# Nitrogen coverage at an oxide interface when NO supplies and atomic oxygen removes

**Student:** If NO brings nitrogen to the interface and atomic oxygen takes it away, what stops one of them from winning outright?

**Lecturer:** The supply weakens as free sites run out, and the removal strengthens as occupied sites accumulate. Six problems turn that into a coverage, a time constant and a prediction for a wafer in N₂O.

Here are the premises. The interface between silicon and its oxide has $N_s$ equivalent sites per area, each free or holding one nitrogen atom. The coverage $\theta$ is the occupied fraction. The pressures $p_{NO}$ and $p_O$ are partial pressures of NO and atomic oxygen in the gas next to the wafer. A free site is filled with probability $a\,p_{NO}$ per unit time, and an occupied site is emptied with probability $r\,p_O$ per unit time. The coefficients $a$ and $r$ include passage through the oxide. They stay constant during the exposure, as does $N_s$, and no other process changes the coverage.

## Problem 1: The balance

**Lecturer:** Write the rate equation for $\theta$ at constant positive pressures. Find its steady coverage and show that there is one such value. Evaluate it for a model interface with assumed coefficients $a$ = 0.0002 Pa⁻¹ s⁻¹ and $r$ = 0.05 Pa⁻¹ s⁻¹, at $p_{NO}$ = 100 Pa and $p_O$ = 0.2 Pa.

### Solution

**Student:** I'd write the gain as $a\,p_{NO}$ and stop there. Why should the gas care how full the interface is?

**Lecturer:** The probability for one free site doesn't depend on $\theta$, but the number of free sites does. Per area there are $N_s(1-\theta)$ free sites and $N_s\theta$ occupied ones. Counting nitrogen atoms gives

$$N_s\frac{d\theta}{dt}=N_s\,a\,p_{NO}(1-\theta)-N_s\,r\,p_O\,\theta .$$

Divide by $N_s$ and abbreviate $u=a\,p_{NO}$ and $v=r\,p_O$, both in s⁻¹:

$$\frac{d\theta}{dt}=u(1-\theta)-v\,\theta .$$

Setting the right side to zero gives $u=(u+v)\theta$, hence

$$\theta_{ss}=\frac{u}{u+v}=\frac{a\,p_{NO}}{a\,p_{NO}+r\,p_O}.$$

**Student:** Could a second steady value be hiding somewhere?

**Lecturer:** The right side is a straight line in $\theta$ with slope $-(u+v)$. It equals $u>0$ at $\theta=0$ and $-v<0$ at $\theta=1$. A straight line with nonzero slope has one zero, and this one lies between 0 and 1.

For the model interface, $u$ = 0.0200 s⁻¹ and $v$ = 0.0100 s⁻¹, so $\theta_{ss}$ = 0.667.

**Student:** The oxygen pressure is much smaller than the NO pressure, yet a good part of the sites is empty.

**Lecturer:** The balance compares $a\,p_{NO}$ with $r\,p_O$, not the bare pressures. Here $r/a$ = 250, so each pascal of atomic oxygen counts that many times as much as a pascal of NO.

## Problem 2: The approach

**Lecturer:** Solve the rate equation for any initial coverage $\theta_0$ between 0 and 1. Then find how long an initially bare interface takes to reach 9/10 of its steady coverage, with the oxygen of Problem 1 and without it.

### Solution

**Student:** NO does the filling, so the time constant should be $1/(a\,p_{NO})$. If anything, oxygen undoes the work and makes it longer.

**Lecturer:** Test that on the deviation $\delta=\theta-\theta_{ss}$. Substituting $\theta=\theta_{ss}+\delta$ gives

$$\frac{d\delta}{dt}=\bigl[u-(u+v)\theta_{ss}\bigr]-(u+v)\,\delta=-(u+v)\,\delta ,$$

because the bracket vanishes by the definition of $\theta_{ss}$. The deviation therefore decays exponentially:

$$\theta(t)=\theta_{ss}+(\theta_0-\theta_{ss})\,e^{-t/\tau},\qquad \tau=\frac{1}{a\,p_{NO}+r\,p_O}.$$

The two rates add. Oxygen shortens the time constant.

**Student:** So oxygen helps nitrogen get in faster? That can't be right.

**Lecturer:** It doesn't. From a bare interface,

$$\theta(t)=u\,\frac{1-e^{-(u+v)t}}{u+v}=u\int_0^t e^{-(u+v)t'}\,dt' .$$

For $t>0$ the integral becomes smaller when $v$ grows, so oxygen lowers the coverage at every later time. The initial slope is $u$ with or without oxygen. What oxygen changes is the target: it's lower, and a curve that leaves with the same slope settles onto it sooner.

**Student:** Put numbers on it.

**Lecturer:** Reaching 9/10 of the target requires $e^{-t/\tau}=1/10$, so $t=\tau\ln 10$. With oxygen, $\tau$ = 33.3 s and the time is 76.8 s. Without oxygen, $\tau=1/u$ = 50 s and the time is 115 s. The first time belongs to a target of 0.667, the second to a target of 1.

The approach from a bare interface to 9/10 of the target is plotted for the model interface at $p_{NO}$ = 100 Pa, with $p_O$ = 0.2 Pa and without oxygen. Both curves leave with the same slope, but the one with oxygen stays lower at every later time and reaches 9/10 of its own, lower target sooner.

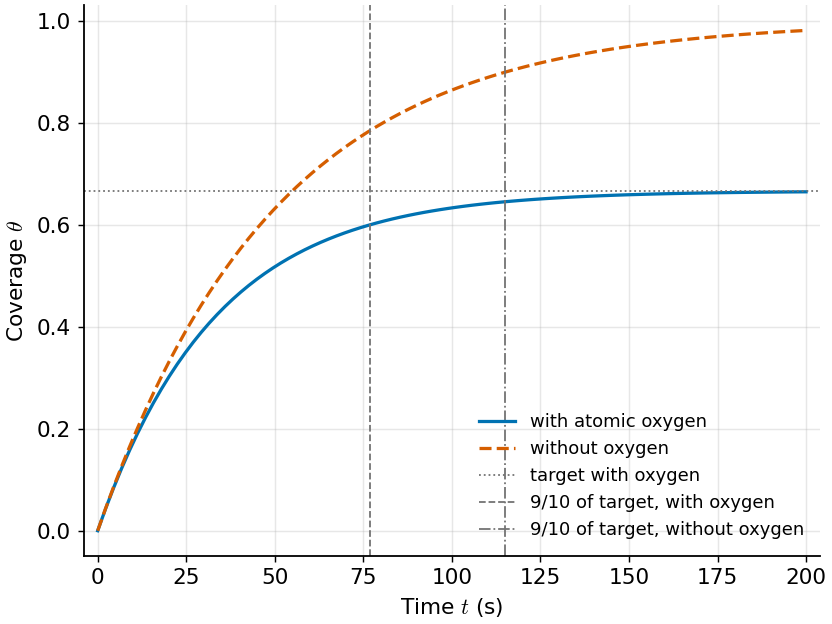

**Student:** Suppose my data sheet gives rates per area instead of per site. Does the formula survive?

**Lecturer:** Let the areal coefficients be $A=N_s a$ and $B=N_s r$. The factor $N_s$ cancels from the steady coverage, which becomes $A\,p_{NO}/(A\,p_{NO}+B\,p_O)$. It doesn't cancel from the time constant, which becomes $\tau=N_s/(A\,p_{NO}+B\,p_O)$. The form without $N_s$ belongs to rates per site.

**Student:** And if I switch off both gases?

**Lecturer:** Then $u=v=0$ and $d\theta/dt=0$ for every $\theta$. The coverage keeps whatever value it had. With NO alone the steady value is 1, and with oxygen alone it is 0.

## Problem 3: What goes on at steady coverage

**Lecturer:** Find the number of nitrogen atoms exchanged per area and time at steady coverage. Then recover $\theta_{ss}$ from the history of a single site, without using the rate equation. Take an assumed site density $N_s$ = 5 × 10¹⁴ cm⁻² and the pressures of Problem 1.

### Solution

**Student:** Exchanged? The coverage is constant. I'd say the exchange is zero.

**Lecturer:** The net flow is zero. The gain and the loss are equal, and each is

$$J=N_s\,v\,\theta_{ss}=N_s\,\frac{uv}{u+v}.$$

The gain gives the same expression, since $N_s\,u(1-\theta_{ss})=N_s\,uv/(u+v)$. For the model interface, $J$ = 3.33 × 10¹² cm⁻² s⁻¹.

**Student:** How do I see that from one site?

**Lecturer:** Follow it through time. While occupied, it has the constant probability $v$ per unit time of being emptied. The waiting time then has the density $v\,e^{-vt}$, with mean

$$\int_0^\infty t\,v\,e^{-vt}\,dt=\frac1v .$$

By the same integral, the mean free period is $1/u$. A full cycle lasts $1/u+1/v$ on average. The waiting times are independent and have finite means, so the renewal-reward theorem gives the long-run occupied fraction as mean occupied time divided by mean cycle time:

$$\frac{1/v}{1/u+1/v}=\frac{u}{u+v}.$$

**Student:** That's the steady coverage again. Does the cycle also give $J$?

**Lecturer:** Yes. Each cycle takes in one nitrogen atom and releases one. The rate per site is $1/(1/u+1/v)=uv/(u+v)$, and multiplication by $N_s$ gives $J$.

**Student:** Then how long does a nitrogen atom stay?

**Lecturer:** On average $1/v$, which is 100 s here. Dividing the stock $N_s\theta_{ss}$ by the flow $J$ gives the same time. It differs from $\tau$: the stay of one atom depends on removal, while the relaxation of the coverage depends on filling and removal together.

## Problem 4: What the pressures control

**Lecturer:** Three short questions. What happens when both pressures are multiplied by the same factor $s>0$? What happens when the oxygen pressure alone doubles? And can $a$ and $r$ be recovered from a measured steady coverage?

### Solution

**Student:** More gas, more nitrogen. I'd answer the first one that way.

**Lecturer:** Divide the occupied fraction by the free fraction:

$$\frac{\theta_{ss}}{1-\theta_{ss}}=\frac{u}{v}=\frac{a\,p_{NO}}{r\,p_O}.$$

A common factor $s$ cancels, so the steady coverage is unchanged. The time constant becomes $\tau/s$. Raising both pressures together reaches the same coverage sooner.

**Student:** Then doubling the oxygen pressure halves the coverage.

**Lecturer:** It halves the ratio of occupied to free sites. In Problem 1 that ratio is 2; doubling $p_O$ makes it 1. With $\theta_{ss}=1/(1+v/u)$, the coverage goes from 0.667 to 0.500, which isn't half of the first value.

**Student:** When would halving be right?

**Lecturer:** In the limit $v/u\to\infty$. There $\theta_{ss}$ divided by $u/v$ tends to 1, so the coverage becomes inversely proportional to $p_O$.

**Student:** For the third question: I know both pressures and I measure $\theta_{ss}$. One equation for the coverage, so I fit $a$ and $r$.

**Lecturer:** One equation can't fix two unknowns. Replace $a$ and $r$ by $sa$ and $sr$, and the steady coverage is the same for every $s$. The measurement yields the ratio

$$\frac{a}{r}=\frac{p_O}{p_{NO}}\,\frac{\theta_{ss}}{1-\theta_{ss}}.$$

Add the time constant. From $u=\theta_{ss}/\tau$ and $v=(1-\theta_{ss})/\tau$ follow

$$a=\frac{\theta_{ss}}{\tau\,p_{NO}},\qquad r=\frac{1-\theta_{ss}}{\tau\,p_O}.$$

The steady value fixes the ratio, and the transient fixes the scale.

## Problem 5: Where the two pressures come from

**Lecturer:** In N₂O the two pressures aren't set independently. Consider a well-mixed hot gas zone next to the wafer, at constant temperature and volume. The feed holds the N₂O partial pressure in the zone at $p$ and brings in neither O nor NO. The model has these steps:

- N₂O → N₂ + O, with rate $k_1 p$
- O + N₂O → 2 NO, with rate $k_N\,p\,p_O$
- O + N₂O → N₂ + O₂, with rate $k_X\,p\,p_O$
- loss of O on surfaces, with rate $w\,p_O$
- outflow of each species, with rate (partial pressure)$/t_r$, where $t_r$ is the residence time

The gas is ideal, so at constant temperature these rates can be stated as pressure per time. Other reactions of O and NO are left out, and the exchange with the interface doesn't alter the gas pressures. Find the steady $p_O$, $p_{NO}$ and their ratio.

### Solution

**Student:** Start with oxygen. One source, four losses?

**Lecturer:** Yes: two reactions, the surfaces and the outflow. The balance is

$$\frac{dp_O}{dt}=k_1p-\Lambda\,p_O,\qquad \Lambda=(k_N+k_X)\,p+w+\frac1{t_r},$$

and its steady solution is $p_O=k_1p/\Lambda$.

**Student:** For NO I'd use the source $k_N\,p\,p_O$.

**Lecturer:** That counts reaction events. Each event makes two NO molecules, so the source is twice as large:

$$\frac{dp_{NO}}{dt}=2k_N\,p\,p_O-\frac{p_{NO}}{t_r}.$$

The steady state is

$$p_{NO}=G\,p_O,\qquad G=2k_N\,p\,t_r .$$

**Student:** The decomposition constant $k_1$ has vanished from the ratio. Surely it matters how fast oxygen is made?

**Lecturer:** It matters for both pressures by the same factor. In this model NO is made from atomic oxygen, so its source is proportional to $p_O$. The surface loss $w$ and the branch $k_X$ drop out of the ratio for the same reason: they change $p_O$, and $p_{NO}$ follows in proportion.

**Student:** Give me values.

**Lecturer:** Let $p$ = 10000 Pa. The assumed gas parameters are $k_1$ = 0.2 s⁻¹, $k_N$ = 0.1 Pa⁻¹ s⁻¹, $k_X$ = 0.1 Pa⁻¹ s⁻¹, $w$ = 40 s⁻¹ and $t_r$ = 0.1 s. They give $\Lambda$ = 2050 s⁻¹, $p_O$ = 0.976 Pa, $G$ = 200 and $p_{NO}$ = 195 Pa.

## Problem 6: Rapid thermal oxidation in N₂O

**Lecturer:** Now put the model interface of Problem 1 next to the gas zone of Problem 5.

1. Find the steady coverage and the time constant.
2. Find the coverage after 60 s at constant gas pressures, starting from a bare interface and from a full one.
3. Double $k_1$ and state what changes.
4. Move the gas zone upstream. A passage to the wafer transmits all the NO but an assumed fraction $f$ = 0.1 of the atomic oxygen, the rest being lost on its walls. Find the new coverage and time constant.

### Solution

**Student:** For the first part I insert $p_{NO}=G\,p_O$, and the oxygen pressure cancels.

**Lecturer:** In the coverage, yes:

$$\theta_{ss}=\frac{a\,G}{a\,G+r}=\frac{2a\,k_N\,p\,t_r}{2a\,k_N\,p\,t_r+r}.$$

In the time constant it stays:

$$\tau=\frac{1}{p_O\,(a\,G+r)}=\frac{\Lambda}{k_1\,p\,(a\,G+r)}.$$

The model gives $\theta_{ss}$ = 0.444 and $\tau$ = 11.4 s. The corresponding areal density of nitrogen is $N_s\theta_{ss}$ = 2.22 × 10¹⁴ cm⁻².

**Student:** I don't trust the second part. The wafer sees changing pressures while the gas starts up, so the coverage at the start of your clock is unknown.

**Lecturer:** It's unknown, but it lies between 0 and 1. Start the clock when the pressures can be taken as constant. For the two extreme starts, Problem 2 gives

$$\theta_{bare}=\theta_{ss}\,(1-e^{-t/\tau}),\qquad \theta_{full}=\theta_{ss}+(1-\theta_{ss})\,e^{-t/\tau}.$$

Their difference is $e^{-t/\tau}$, whatever the value of $\theta_{ss}$. After 60 s the coverages are 0.442 and 0.447, a difference of 0.0052. Since $\theta(t)$ increases linearly with $\theta_0$, every other start ends between these two.

**Student:** Third part. Doubling $k_1$ doubles the atomic oxygen at the wafer, and oxygen removes nitrogen. I'd still bet on a lower coverage.

**Lecturer:** With $p$ and the other parameters held fixed, $p_O$ doubles and so does $p_{NO}$. This is the common factor of Problem 4 with $s=2$. The coverage remains 0.444, and the time constant falls to 5.69 s.

**Student:** Then which gas settings do raise the coverage?

**Lecturer:** Those that raise $G=2k_N\,p\,t_r$. A longer residence time lets more NO accumulate for each unit of atomic oxygen present. Doubling $t_r$ doubles $G$ and brings the steady coverage to 0.615.

**Student:** And the fourth part? The chemistry is the same, so why should the location matter?

**Lecturer:** Because the passage breaks the proportion between the two pressures. The wafer now receives $p_{NO}$ and $f\,p_O$, so

$$\theta_f=\frac{a\,G}{a\,G+f\,r},\qquad \tau_f=\frac{1}{p_O\,(a\,G+f\,r)}.$$

| Place where O is formed | Steady coverage | Time constant (s) |
|---|---|---|
| next to the wafer | 0.444 | 11.4 |
| upstream, fraction $f$ arrives | 0.889 | 22.8 |

**Student:** So a loss of oxygen on surfaces inside the mixed zone left the coverage alone, but the same kind of loss in the passage raises it?

**Lecturer:** Yes. A loss inside the zone acts before NO is made and lowers both pressures by one factor. A loss in the passage acts after NO is made and lowers the oxygen pressure alone. Forming atomic oxygen next to the wafer corresponds to $f=1$. For any $f<1$, with the other parameters unchanged, the steady coverage is higher and the approach to it is slower.